## Question

I am polishing a SiC wafer 350 µm thick, face down on a pad. The carrier presses on its back through a backing film, and the film is undersized: it stops a distance $e$ inside the wafer edge, so the outer strip of the wafer has no load on its back. I treat the pad as a bed of independent springs and the wafer as an elastic plate.

What is the contact pressure between wafer and pad right at the edge? How large can $e$ be before the edge stops touching the pad? I would like to see the result reached in two different ways, so that I can trust the signs and the factors.

## Answer

Let $p_0$ be the back pressure under the film, $k$ the pad stiffness (pressure per unit of compression) and $D$ the bending stiffness of the plate. Then

$$
p(0)=p_0\,\exp(-be)\,\bigl(\cos be-\sin be\bigr),\qquad b=\left(\frac{k}{4D}\right)^{1/4},\qquad 0\le be\le\frac{\pi}{4}.
$$

The edge pressure falls from $p_0$ at $e=0$ to zero at $be=\pi/4$, where edge contact is first lost.

### Model and conventions

The edge is straight and lies at $x=0$. The wafer occupies $x>0$ and extends far inward, and nothing varies along the edge. The deflection $w(x)$ is positive toward the pad, with $w=0$ where the pad is uncompressed. While wafer and pad touch, the contact pressure is $p=kw$. The back load is

$$
q(x)=0\ \ (0<x<e),\qquad q(x)=p_0\ \ (x>e).
$$

The plate is thin, isotropic, initially flat and weightless. Its slopes are small and it carries no in-plane force. With Young's modulus $E$, Poisson's ratio $\nu$ and thickness $h$, its bending stiffness is $D=Eh^3/[12(1-\nu^2)]$.

Per unit length along the edge, the bending moment is $M=-Dw''$ and the shear force is $V=M'=-Dw'''$. Vertical balance of a strip gives $V'=-(q-kw)$, hence

$$
Dw''''+kw=q(x). \tag{1}
$$

The edge is free, so $w''(0)=w'''(0)=0$. Far inward $w$ stays bounded. At $x=e$ the functions $w,w',w'',w'''$ are continuous, because the plate has no kink and the film rim applies neither a line moment nor a line force.

Equation (1) assumes contact everywhere. That assumption is checked after the first derivation.

### Route 1: solve both regions and match them

Set $\xi=bx$, $\varepsilon=be$ and $f=kw/p_0$, so that $f$ is the contact pressure in units of $p_0$. Since $k=4Db^4$, equation (1) becomes, with primes now meaning $d/d\xi$,

$$
f''''+4f=\begin{cases}0,&0<\xi<\varepsilon\\ 4,&\xi>\varepsilon.\end{cases}
$$

**Overhang.** Define

$$
C(\xi)=\cosh\xi\cos\xi,\qquad S(\xi)=\tfrac12(\cosh\xi\sin\xi+\sinh\xi\cos\xi).
$$

Differentiation gives $S'=C$ and

$$
C'=\sinh\xi\cos\xi-\cosh\xi\sin\xi,\quad C''=-2\sinh\xi\sin\xi,\quad C'''=-4S .
$$

Therefore $C''''=-4C$ and $S''''=-4S$. Both functions have zero second and third derivatives at $\xi=0$, so both satisfy the free-edge conditions. Also $C(0)=1$, $C'(0)=0$, $S(0)=0$ and $S'(0)=1$. A solution of a fourth-order linear equation is fixed by its value and first three derivatives at one point, so on the overhang

$$
f=A\,C(\xi)+B\,S(\xi),\qquad A=f(0),\quad B=f'(0).
$$

The number wanted is $A$.

**Loaded region.** Here $g=f-1$ obeys $g''''+4g=0$. Trial solutions $\exp(r\xi)$ need $r^4=-4$, so $r=\pm1\pm i$. Boundedness keeps $r=-1\pm i$, the two roots of $r^2+2r+2=0$. Every admissible $g$ thus satisfies $g''+2g'+2g=0$, together with the derivative of this equation. In terms of $f$,

$$
f''+2f'+2f=2,\qquad f'''+2f''+2f'=0 .
$$

**Matching.** Since $f$ and its first three derivatives are continuous, both relations must also hold for the overhang solution at $\xi=\varepsilon$. The combinations needed there are

$$
\begin{aligned}
C''+2C'+2C&=2\exp(\varepsilon)(\cos\varepsilon-\sin\varepsilon),\\
S''+2S'+2S&=2\exp(\varepsilon)\cos\varepsilon,\\
C'''+2C''+2C'&=-4\exp(\varepsilon)\sin\varepsilon,\\
S'''+2S''+2S'&=2\exp(\varepsilon)(\cos\varepsilon-\sin\varepsilon).
\end{aligned}
$$

Division by $2\exp(\varepsilon)$ leaves two equations:

$$
\begin{aligned}
(\cos\varepsilon-\sin\varepsilon)A+\cos\varepsilon\,B&=\exp(-\varepsilon),\\
-2\sin\varepsilon\,A+(\cos\varepsilon-\sin\varepsilon)B&=0.
\end{aligned}
$$

Their determinant is $(\cos\varepsilon-\sin\varepsilon)^2+2\sin\varepsilon\cos\varepsilon=1$. The solution is therefore unique:

$$
A=\exp(-\varepsilon)(\cos\varepsilon-\sin\varepsilon),\qquad B=2\exp(-\varepsilon)\sin\varepsilon .
$$

With $p(0)=p_0A$ and $\varepsilon=be$, this is the stated edge pressure.

### Does the rest of the wafer stay in contact?

Route 1 supplies the whole profile, so the contact assumption can be tested for $0<\varepsilon\le\pi/4$.

**On the overhang**, the slope is

$$
f'(\xi)=\exp(-\varepsilon)\bigl[(\cos\varepsilon-\sin\varepsilon)(\sinh\xi\cos\xi-\cosh\xi\sin\xi)+2\sin\varepsilon\cosh\xi\cos\xi\bigr].
$$

The term with $\sinh\xi\cos\xi$ is not negative and may be dropped for a lower bound. For $0\le\xi\le\varepsilon$ we have $\sin\xi\le\sin\varepsilon$ and $\cos\xi\ge\cos\varepsilon$. Hence

$$
f'(\xi)\ \ge\ \exp(-\varepsilon)\cosh\xi\,\sin\varepsilon\,(\cos\varepsilon+\sin\varepsilon)\ >\ 0 .
$$

The pressure rises inward from the edge, so its lowest value on the overhang is $A\ge0$, at the edge itself.

**Under the film**, put $\zeta=\xi-\varepsilon$ and $\lambda=\exp(-2\varepsilon)$. The overhang solution gives at the film rim

$$
f(\varepsilon)=\tfrac12\bigl[1+\lambda(1-\sin2\varepsilon)\bigr],\qquad
f'(\varepsilon)=\tfrac12\bigl[1-\lambda(\cos2\varepsilon-\sin2\varepsilon)\bigr].
$$

The decaying solution with these starting values is

$$
f=1+\exp(-\zeta)\bigl[g_0\cos\zeta+(g_0+g_1)\sin\zeta\bigr],
$$

with $g_0=f(\varepsilon)-1$ and $g_1=f'(\varepsilon)$. Adding the two rim values gives

$$
g_0=-\tfrac12\bigl[1-\lambda(1-\sin2\varepsilon)\bigr],\qquad g_0+g_1=\lambda\sin^2\varepsilon .
$$

Because $0\le\lambda(1-\sin2\varepsilon)\le1$, the size of $g_0$ is at most $1/2$. Because $\sin^2\varepsilon\le1/2$ in this range, the other coefficient is also at most $1/2$. Therefore

$$
f\ \ge\ 1-\tfrac12\bigl(|\cos\zeta|+|\sin\zeta|\bigr)\ \ge\ 1-\tfrac{1}{\sqrt2}\ >\ 0 .
$$

So contact holds everywhere for $be<\pi/4$. At $be=\pi/4$ the pressure vanishes at the edge and is positive at every other point.

### Route 2: reciprocity with an edge line load

This route finds the edge pressure without solving for $w(x)$. Primes again mean $d/dx$. Take the auxiliary deflection

$$
v(x)=\exp(-bx)\cos bx .
$$

Its derivatives are

$$
\begin{aligned}
v'&=-b\exp(-bx)(\cos bx+\sin bx),\\
v''&=2b^2\exp(-bx)\sin bx,\\
v'''&=2b^3\exp(-bx)(\cos bx-\sin bx),\\
v''''&=-4b^4v .
\end{aligned}
$$

Since $4Db^4=k$, it follows that $Dv''''+kv=0$. Also $v''(0)=0$ and $v'''(0)=2b^3$. Thus $v$ is the shape of the same plate with no distributed load and no edge moment, pushed toward the pad by a line force $2Db^3$ per unit length at its edge, if the springs could pull as well as push.

Multiply equation (1) by $v$, integrate over the wafer, and integrate the bending term by parts four times:

$$
\int_0^\infty vq\,dx
= D\bigl[vw'''-v'w''+v''w'-v'''w\bigr]_0^\infty+\int_0^\infty w\,(Dv''''+kv)\,dx .
$$

The last integral is zero. At infinity the bracket vanishes, because $v$ and its derivatives decay while $w$ and its derivatives stay bounded. At $x=0$ the first two terms vanish because the wafer edge is free, and the third because $v''(0)=0$. The lower limit enters with a minus sign, which leaves

$$
\int_0^\infty vq\,dx=D\,v'''(0)\,w(0)=2Db^3\,w(0).
$$

Now $p(0)=kw(0)=4Db^4w(0)$, so

$$
p(0)=2b\int_0^\infty q(x)\exp(-bx)\cos bx\,dx. \tag{2}
$$

For the undersized film, $q=p_0$ from $x=e$ inward. The integral follows from $v=-v''''/(4b^4)$:

$$
\int_e^\infty v\,dx=\frac{v'''(e)}{4b^4}=\frac{\exp(-be)(\cos be-\sin be)}{2b}.
$$

Multiplication by $2bp_0$ gives

$$
p(0)=p_0\exp(-be)(\cos be-\sin be),
$$

in agreement with Route 1.

Equation (2) also explains why the edge can lift although all the load pushes downward. The weight $\cos bx$ is positive for $bx<\pi/2$ and negative for $\pi/2<bx<3\pi/2$. Load in the first strip presses the edge down; load in the second tilts it up. When the film stops at $be=\pi/4$, the contributions from all the remaining load cancel.

### The largest overhang

Differentiating the result gives

$$
\frac{dp(0)}{de}=-2bp_0\exp(-be)\cos be,
$$

which is negative for $0\le be\le\pi/4$. The edge pressure therefore falls steadily and first reaches zero at

$$
e_c=\frac{\pi}{4b}=\frac{\pi}{4}\left(\frac{4D}{k}\right)^{1/4}.
$$

For $\pi/4<be<5\pi/4$ the formula is negative. By Route 2, any state with contact everywhere would need this negative edge pressure, and a pad that does not adhere cannot pull. Full contact is then impossible, and the formula no longer gives a contact pressure.

The edge pressure drops all the way to zero as $be$ approaches $\pi/4$, while the pressure under the film rim levels off at half of $p_0$. The plot shows both pressures, in units of $p_0$, against the scaled overhang $be$ over the range of full contact. In these units the curves need no values for $p_0$, $D$ or $k$, so they apply to any wafer and pad within the model.

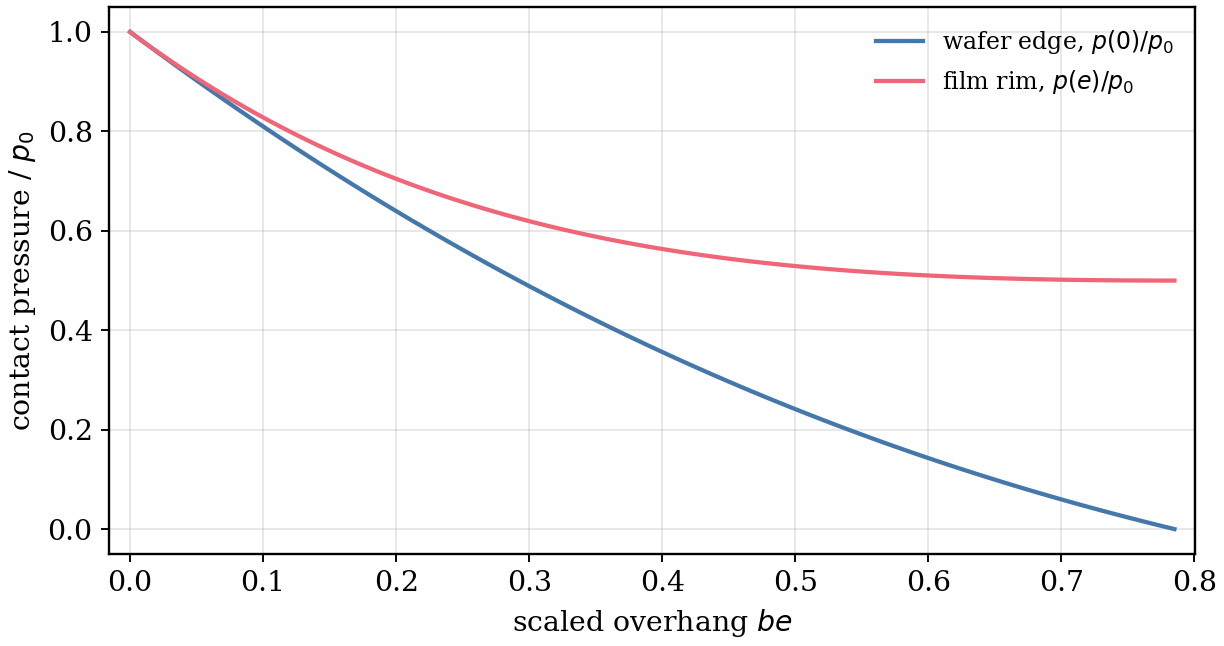

Two consequences are useful when sizing a film:

- For small $be$, the pressure deficit $p_0-p(0)$ tends to $2be\,p_0$. It starts linearly in the overhang.
- The limit $e_c$ does not depend on $p_0$. At fixed $E$, $\nu$ and $k$ it scales as $h^{3/4}$, so halving the thickness multiplies it by 0.595. Pressing harder does not restore contact at an edge that has lifted.

### Numbers for a plate of your thickness

Take a model plate with your thickness of 350 µm, an assumed Young's modulus of 400 GPa and an assumed Poisson's ratio of 0.2. Let the pad have an assumed stiffness of 20 MPa/mm, and let the back pressure be 30 kPa. These inputs give

- $D=$ 1.49 N m
- $1/b=$ 4.15 mm
- $e_c=$ 3.26 mm

| Overhang $e$ (mm) | $be$ | Edge pressure $p(0)$ (kPa) | $p(0)/p_0$ | Pressure at film rim, $p(e)/p_0$ |
|---|---|---|---|---|
| 1 | 0.241 | 17.3 | 0.576 | 0.666 |
| 2 | 0.481 | 7.85 | 0.262 | 0.534 |
| 3 | 0.722 | 1.30 | 0.0434 | 0.501 |

All three overhangs lie below $e_c$, so the full-contact formula applies to each. The values rest on the assumed stiffnesses and belong to this model, not to SiC as a material. For your own wafer and pad, insert your $D$ and $k$.

If removal follows Preston's law, with rate proportional to pressure times sliding speed, and if the coefficient and the speed are the same at the edge and far inside, then $p(0)/p_0$ is also the ratio of the edge removal rate to the interior rate.

### What each route assumes

**Both routes** use the model stated at the start:

- a thin, linear elastic plate with small slopes, no weight and no in-plane force;
- a pad whose local pressure depends on the local compression alone, through a constant $k$;
- a straight free edge, with the wafer extending far inward;
- a film that transmits the uniform pressure $p_0$ up to its rim, whatever the wafer's deflection, and nothing beyond it;
- continuity of $w,w',w'',w'''$ at the film rim;
- contact over the whole face.

**Route 1** further uses the piecewise constant form of the load to solve each region. In return it gives the pressure at every point. That profile proves that the contact assumption is consistent up to $be=\pi/4$.

**Route 2** needs no explicit profile. It uses the symmetry of the plate-and-pad operator under integration by parts, the free-edge conditions, and bounded $w$ and derivatives far inward. Equation (2) therefore holds for any bounded, piecewise continuous back load that keeps the whole face in contact. Because it yields the pressure at the edge alone, it takes contact elsewhere as a premise, which Route 1 confirms for the undersized film.